## Appendix: Self-limited sheet density in surface-transfer doping

### 1. Model, conventions and result

An undoped, hydrogen-terminated diamond crystal fills the half-space $z>0$. A water layer acidified by dissolved CO$_2$ covers its surface. The model replaces this layer by $N_A$ acceptor sites per unit area, all in one plane at distance $t$ outside the crystal. Each site can take one electron from the valence band, and the composition of the layer enters through $N_A$ and the acceptor level. The layer is neutral before transfer.

SI units are used, $q>0$ is the elementary charge, and energies are electron energies. The permittivities $\varepsilon$ of the crystal and $\varepsilon_t$ of the gap between surface and acceptor plane include the vacuum permittivity. The valence-band edge is $E_v(z)$, the Fermi level is $E_F$, and

$$u(z)=\frac{E_v(z)-E_F}{kT},\qquad u_s=u(0).$$

Positive $u_s$ thus means that the Fermi level lies inside the valence band at the surface. The Fermi–Dirac integrals carry the normalisation

$$F_j(u)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-u}},\qquad \frac{dF_{j}}{du}=F_{j-1}.$$

The valence band is parabolic and three-dimensional, with effective density of states $N_v$, so that the local hole density is $n=N_vF_{1/2}(u)$. Electrons in the conduction band and fixed charges in the crystal are left out. The hole sheet density is $p_s=\int_0^\infty n\,dz$.

The acceptor level is $E_A$. Its offset before transfer is $D_0=E_A-E_v(0)$, positive when the level lies above the band edge. This offset includes all surface dipoles present before transfer, that of the hydrogen termination among them. A neutral site has degeneracy $g_0$, a charged site $g_-$, and $g=g_0/g_-$.

The result to be derived is the pair of equations

$$p_s=p_0\,[F_{3/2}(u_s)]^{1/2},\qquad p_0=\left(\frac{2\varepsilon kTN_v}{q^2}\right)^{1/2},\tag{1}$$

$$p_s=\frac{N_A}{1+g\,e^{y}},\qquad y=\frac{1}{kT}\left(D_0+\frac{q^2p_st}{\varepsilon_t}\right)+u_s.\tag{2}$$

Equation (1) describes the hole layer, equation (2) the acceptors. Together they fix $p_s$ and $u_s$.

### 2. First derivation: Poisson's equation and site occupation

**Hole layer.** With electrostatic potential $\phi$, the band edge follows $E_v=\text{const}-q\phi$. Poisson's equation is $\phi''=-qn/\varepsilon$, and a flat Fermi level turns it into

$$u''=\frac{q^2N_v}{\varepsilon kT}F_{1/2}(u).\tag{3}$$

Far from the surface the hole density and the field vanish, hence $u\to-\infty$ and $u'\to0$. Multiplication of (3) by $u'$ makes both sides total derivatives:

$$\frac{d}{dz}\,\frac{u'^2}{2}=\frac{q^2N_v}{\varepsilon kT}\,\frac{d}{dz}F_{3/2}(u).$$

Since $F_{3/2}(u)\to0$ for $u\to-\infty$, integration from the interior to the surface gives

$$u'(0)^2=\frac{2q^2N_v}{\varepsilon kT}F_{3/2}(u_s).\tag{4}$$

A second relation for the same slope comes from integrating (3) once over the whole crystal:

$$-u'(0)=\frac{q^2}{\varepsilon kT}\int_0^\infty n\,dz=\frac{q^2p_s}{\varepsilon kT}.\tag{5}$$

The slope is negative, so the band edge falls from the surface into the crystal. Insertion of (5) into (4) yields

$$p_s^2=\frac{2\varepsilon kTN_v}{q^2}F_{3/2}(u_s),$$

which is equation (1).

**Acceptor level.** Each hole corresponds to one electron on a site, so the acceptor plane carries the charge $-qp_s$ per unit area. By Gauss's law the field in the gap has magnitude $qp_s/\varepsilon_t$. The negative plane raises the energy of an electron there, relative to the crystal surface, by $q^2p_st/\varepsilon_t$. Therefore

$$E_A-E_v(0)=D_0+\frac{q^2p_st}{\varepsilon_t}.$$

Adding $E_v(0)-E_F=u_skT$ gives $E_A-E_F=ykT$, with $y$ as defined in (2).

**Occupation.** In the grand canonical ensemble the statistical weight of a neutral site is $g_0$, and that of a charged site is $g_-e^{-(E_A-E_F)/kT}$. The charged fraction is

$$\theta=\frac{g_-e^{-y}}{g_0+g_-e^{-y}}=\frac{1}{1+g\,e^{y}}.$$

Charge neutrality, $p_s=N_A\theta$, is equation (2).

**Uniqueness.** By (1), $p_s$ rises strictly with $u_s$. Hence $y$ also rises with $u_s$, and the right side of (2) falls. The left side rises from zero without bound, so the two sides meet at one value of $u_s$.

### 3. Second derivation: minimum of the free energy

This route starts from the free energy per unit area for an arbitrary hole distribution. It uses neither equation (3) nor a flat Fermi level.

**Hole gas.** Let $\mu$ be the hole chemical potential measured from the local band edge, with hole energy counted downwards from that edge. The density is $n(\mu)=N_vF_{1/2}(\mu/kT)$. The pressure follows from $d\Pi/d\mu=n$ at fixed temperature:

$$\Pi(\mu)=kTN_vF_{3/2}(\mu/kT).$$

The free energy per volume is $f=n\mu-\Pi$, with $df/dn=\mu$. Since $\mu$ rises with $n$, $f$ is convex, and for any density $n$ and any number $\mu$

$$f(n)+\Pi(\mu)\ge n\mu,\tag{6}$$

with equality when $n=n(\mu)$.

**Best distribution for a fixed number of holes.** Let $Q(z)=\int_z^\infty n\,dz'$ be the sheet density of the holes deeper than $z$. Then $Q(0)=p$, $Q(\infty)=0$ and $n=-dQ/dz$. By Gauss's law the displacement at $z$ has magnitude $qQ(z)$. The free energy of holes and field in the crystal is

$$A[n]=\int_0^\infty\left[f(n)+\frac{q^2Q^2}{2\varepsilon}\right]dz.$$

Define a function $m(Q)$ by

$$\Pi(m(Q))=\frac{q^2Q^2}{2\varepsilon}.\tag{7}$$

It exists and is unique because $\Pi$ rises from zero without bound. Inequality (6) with $\mu=m(Q(z))$ bounds the integrand from below:

$$A[n]\ge\int_0^\infty n\,m(Q)\,dz=-\int_0^\infty m(Q)\frac{dQ}{dz}\,dz=\int_0^{p}m(Q)\,dQ.\tag{8}$$

The right side depends on $p$ alone and not on the distribution. The bound is reached when $dQ/dz=-n(m(Q))$. This first-order equation has a solution that starts at $Q(0)=p$ and decays to zero: for small $Q$, $n\to\Pi/kT=q^2Q^2/(2\varepsilon kT)$, and so $Q\to2\varepsilon kT/(q^2z)$ at large depth. The minimum is therefore

$$A(p)=\int_0^p m(Q)\,dQ,\qquad \frac{dA}{dp}=m(p).$$

At the surface of the minimising distribution the chemical potential is $m(p)$. Written as $m(p)=u_skT$, relation (7) at $Q=p$ becomes

$$kTN_vF_{3/2}(u_s)=\frac{q^2p^2}{2\varepsilon},$$

which is equation (1). The hole pressure at the surface equals the electrostatic energy density there.

**Best number of transferred electrons.** Transfer of $p$ electrons per area adds three terms to $A(p)$. The offset costs $D_0p$, and the field in the gap stores $q^2p^2t/(2\varepsilon_t)$. The third term is the entropy of the sites. For $M$ sites of which $K$ are charged, the number of states is

$$W=\binom{M}{K}g_-^{K}g_0^{M-K}.$$

With Stirling's formula for large $M$, $K$ and $M-K$, the free energy per area is, up to a constant,

$$\Omega(p)=A(p)+D_0p+\frac{q^2p^2t}{2\varepsilon_t}+kT\left[p\ln\frac{p}{N_A}+(N_A-p)\ln\frac{N_A-p}{N_A}+p\ln g\right].\tag{9}$$

Its derivative is

$$\frac{d\Omega}{dp}=u_skT+D_0+\frac{q^2pt}{\varepsilon_t}+kT\ln\frac{g\,p}{N_A-p}.\tag{10}$$

Here $u_s$ is the function of $p$ given by (1). The derivative rises strictly from $-\infty$ at $p\to0$ to $+\infty$ at $p\to N_A$, so $\Omega$ has one minimum. At this minimum $p=p_s$ and $g\,p_s/(N_A-p_s)=e^{-y}$, which rearranges to equation (2).

### 4. Hole profiles in two limits

Equation (3) has closed solutions in two limits, and each reproduces (1).

For $e^{u_s}\ll1$, $F_j(u)\to e^u$. The profile is

$$n(z)=\frac{n_0}{(1+z/l)^2},\qquad l=\left(\frac{2\varepsilon kT}{q^2n_0}\right)^{1/2},$$

where $n_0=N_ve^{u_s}$. Its integral is $p_s=n_0l$, hence $p_s^2=p_0^2e^{u_s}$.

For $u\gg1$, $F_j(u)\to u^{j+1}/\Gamma(j+2)$. With these leading forms the solution is

$$u(z)=\frac{u_s}{(1+z/L)^4},\qquad L=\frac{4u_s\varepsilon kT}{q^2p_s},$$

and the sheet density obeys $p_s^2=p_0^2u_s^{5/2}/\Gamma(7/2)$. This profile applies at depths where $u$ is still large.

### 5. The three regimes

**Response to added acceptors.** One dimensionless response separates the regimes:

$$s=\frac{d\ln p_s}{d\ln N_A}$$

at fixed temperature, $D_0$, $t$ and permittivities. Equation (2) is equivalent to $y=\ln[(1-\theta)/(g\theta)]$. From (1), $du_s/d\ln p_s=2F_{3/2}(u_s)/F_{1/2}(u_s)$. Therefore $dy=C\,d\ln p_s$ with

$$C=\frac{q^2p_st}{\varepsilon_tkT}+\frac{2F_{3/2}(u_s)}{F_{1/2}(u_s)}.$$

Since $\theta=p_s/N_A$, $d\ln\theta/d\ln N_A=s-1$. Differentiating $y=\ln[(1-\theta)/(g\theta)]$ gives $Cs=(1-s)/(1-\theta)$, or

$$s=\frac{1}{1+C(1-\theta)}.\tag{11}$$

**Thermal onset.** Let $D_0>0$, $e^{u_s}\ll1$, $\theta\ll1$ and $q^2p_st/\varepsilon_t\ll kT$. Then (2) becomes $p_s=(N_A/g)e^{-D_0/kT}e^{-u_s}$, and (1) gives $e^{-u_s}=p_0^2/p_s^2$. The result is

$$p_s=\left(\frac{N_Ap_0^2}{g}\right)^{1/3}e^{-D_0/3kT}.\tag{12}$$

The exponent contains one third of the offset, because by (1) $e^{u_s}$ grows as $p_s^2$, so that (2) fixes $p_s^3$. In this limit $C\to2$, and (11) gives $s=1/3$, in agreement with (12).

**Full transfer.** From (2), $1-\theta=g\,e^y/(1+g\,e^y)<g\,e^y$. Since $p_s<N_A$ and $y$ rises with $p_s$,

$$1-\theta<g\exp\left[\frac{D_0+q^2N_At/\varepsilon_t}{kT}+u_s(N_A)\right],\tag{13}$$

where $u_s(N_A)$ is obtained from (1) with $p_s=N_A$. When the right side is far below 1, nearly every site is charged and $p_s\approx N_A$. If also $C(1-\theta)\ll1$, then $s\approx1$.

**Dipole-limited transfer.** When $C(1-\theta)\gg1$ and the gap term dominates $C$, added acceptors hardly raise the hole density. Equation (11) and the positive band term in $C$ give the bound

$$\frac{dp_s}{d\ln N_A}=p_ss<\frac{kT\,\varepsilon_t}{q^2t\,(1-\theta)}.\tag{14}$$

The growth with $N_A$ is at most logarithmic, since $s<1$ makes $\theta$ fall as $N_A$ grows. The cause is the dipole between holes and charged sites, which lifts the acceptor level with every transferred electron.

**Low-temperature limit.** Let $D_0$, $g$, $t$, $\varepsilon$ and $\varepsilon_t$ be independent of temperature, and let $N_v\propto T^{3/2}$. At fixed $p>0$, $u_s$ grows without bound as $T\to0$, and the degenerate limit gives

$$u_skT\to w(p)=\left[\Gamma(7/2)\,\frac{q^2p^2(kT)^{3/2}}{2\varepsilon N_v}\right]^{2/5},$$

which does not depend on temperature. The logarithm in (10) is multiplied by $kT$ and vanishes at any fixed $p$ between 0 and $N_A$. The sign of $D_0+q^2pt/\varepsilon_t+w(p)$ then decides on which side of $p$ the solution lies. For $D_0<0$ this gives

$$p_s\to\min(N_A,p_d),\qquad \frac{q^2p_dt}{\varepsilon_t}+w(p_d)=-D_0.\tag{15}$$

For $D_0\ge0$ the sheet density tends to zero. Both terms on the left of (15) are positive, so $p_d$ lies below the capacitor value $p_c=-D_0\varepsilon_t/(q^2t)$ and below the value $p_b$ defined by $w(p_b)=-D_0$. For $t\to0$, $p_d$ tends to $p_b$: filling of the valence band limits the transfer even without a gap.

### 6. Numerical example

The temperature is 300 K. The static relative permittivity of diamond is 5.7 (300 K, compiled by the Ioffe Institute). The remaining parameters belong to the model and are assumed: a density-of-states mass of 0.8 electron masses, $t$ = 0.5 nm, a relative permittivity of 2 in the gap, and $g$ = 0.5. The offsets and site densities in the table are assumed as well. With $N_v=2(m_dkT/2\pi\hbar^2)^{3/2}$, where $m_d$ is that mass, the scales are $N_v$ = 1.80 × 10¹⁹ cm$^{-3}$ and $p_0$ = 1.71 × 10¹² cm$^{-2}$.

Simultaneous solution of (1) and (2) gives:

| Regime | $D_0$ (eV) | $N_A$ (cm$^{-2}$) | $u_s$ | $p_s$ (cm$^{-2}$) | $s$ from (11) |
|---|---|---|---|---|---|
| Thermal onset | 0.4 | 10¹⁴ | −7.20 | 4.68 × 10¹⁰ | 0.325 |
| Full transfer | −0.5 | 10¹² | −1.01 | 1.00 × 10¹² | 1.00 |
| Dipole-limited | −0.5 | 10¹⁴ | 5.91 | 9.37 × 10¹² | 0.0483 |

In the first row the closed form (12) gives 4.81 × 10¹⁰ cm$^{-2}$. In the second row the uncharged fraction of the sites is 4.2 × 10⁻⁹.

In the third row the gap dipole raises the acceptor level by 0.424 eV, and the Fermi level lies 0.153 eV inside the valence band at the surface. Added to $D_0$, these two energies place the acceptor level 0.0766 eV above the Fermi level, so that most sites stay neutral. A tenfold increase of $N_A$ raises $p_s$ from 9.37 × 10¹² to 1.04 × 10¹³ cm$^{-2}$.

For the negative offset the hole sheet density first follows the full-transfer line $p_s=N_A$ and then bends away from it into the slow growth of the dipole-limited regime, whereas for the positive offset it stays far lower and rises nearly as $N_A^{1/3}$. The two solutions of (1) and (2) are plotted against $N_A$ for $D_0$ = −0.5 eV and 0.4 eV, with the temperature fixed at 300 K, $t$ at 0.5 nm and the other parameters as given above.

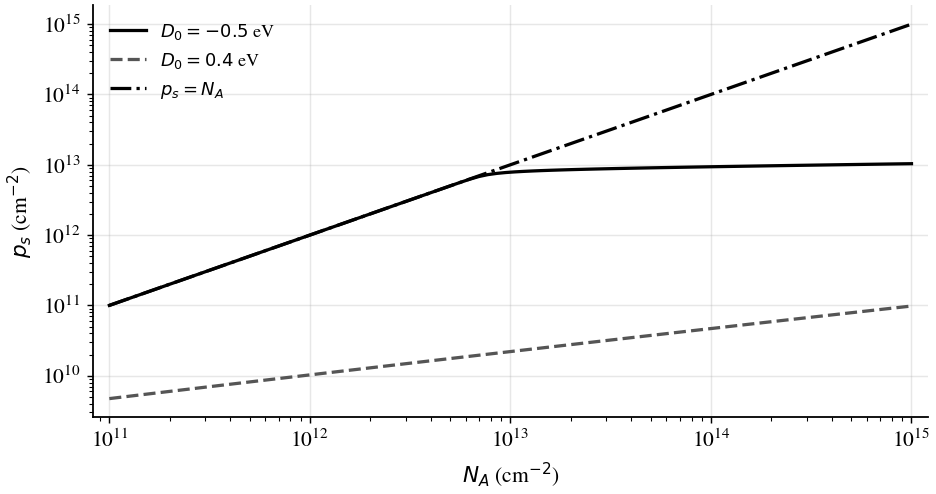

For the negative offset and $N_A$ = 10¹⁴ cm$^{-2}$ the low-temperature limit is $p_d$ = 7.91 × 10¹² cm$^{-2}$, below both $p_c$ = 1.11 × 10¹³ cm$^{-2}$ and $p_b$ = 3.80 × 10¹³ cm$^{-2}$. With the same parameters, the full equations at 60 K give 8.19 × 10¹² cm$^{-2}$.

### 7. What each route assumes

Both routes rest on the same model. The holes form a local gas in a parabolic three-dimensional band, without quantised subbands. The crystal is a half-space without dopants, conduction electrons or charged surface states. The acceptor sites share one level and one plane, and their charge acts through its in-plane average. The gap has a uniform permittivity, and the offset $E_A-E_v(0)$ changes from $D_0$ through the gap dipole alone.

The first route assumes in addition that thermal equilibrium means a flat Fermi level throughout the crystal and the acceptor plane. It needs Poisson's equation with a vanishing field in the interior, and grand canonical occupation of independent sites.

The second route assumes that equilibrium is the minimum of the free energy at fixed temperature, with total charge conserved. It needs Gauss's law, the convexity of the hole free energy, and a count of site configurations for large numbers of sites.

The flat Fermi level is a consequence of the second route. Differentiation of (7) along the minimising distribution gives $n\,dm/dz=-q^2Qn/\varepsilon$, hence

$$\frac{dm}{dz}=-\frac{q^2Q}{\varepsilon}.$$

The right side is the slope of the band edge $E_v$ in the field of the holes. The difference $E_v-m$, which is the Fermi level, is therefore constant in depth. At the surface, the vanishing of (10) extends this equality to the acceptor sites.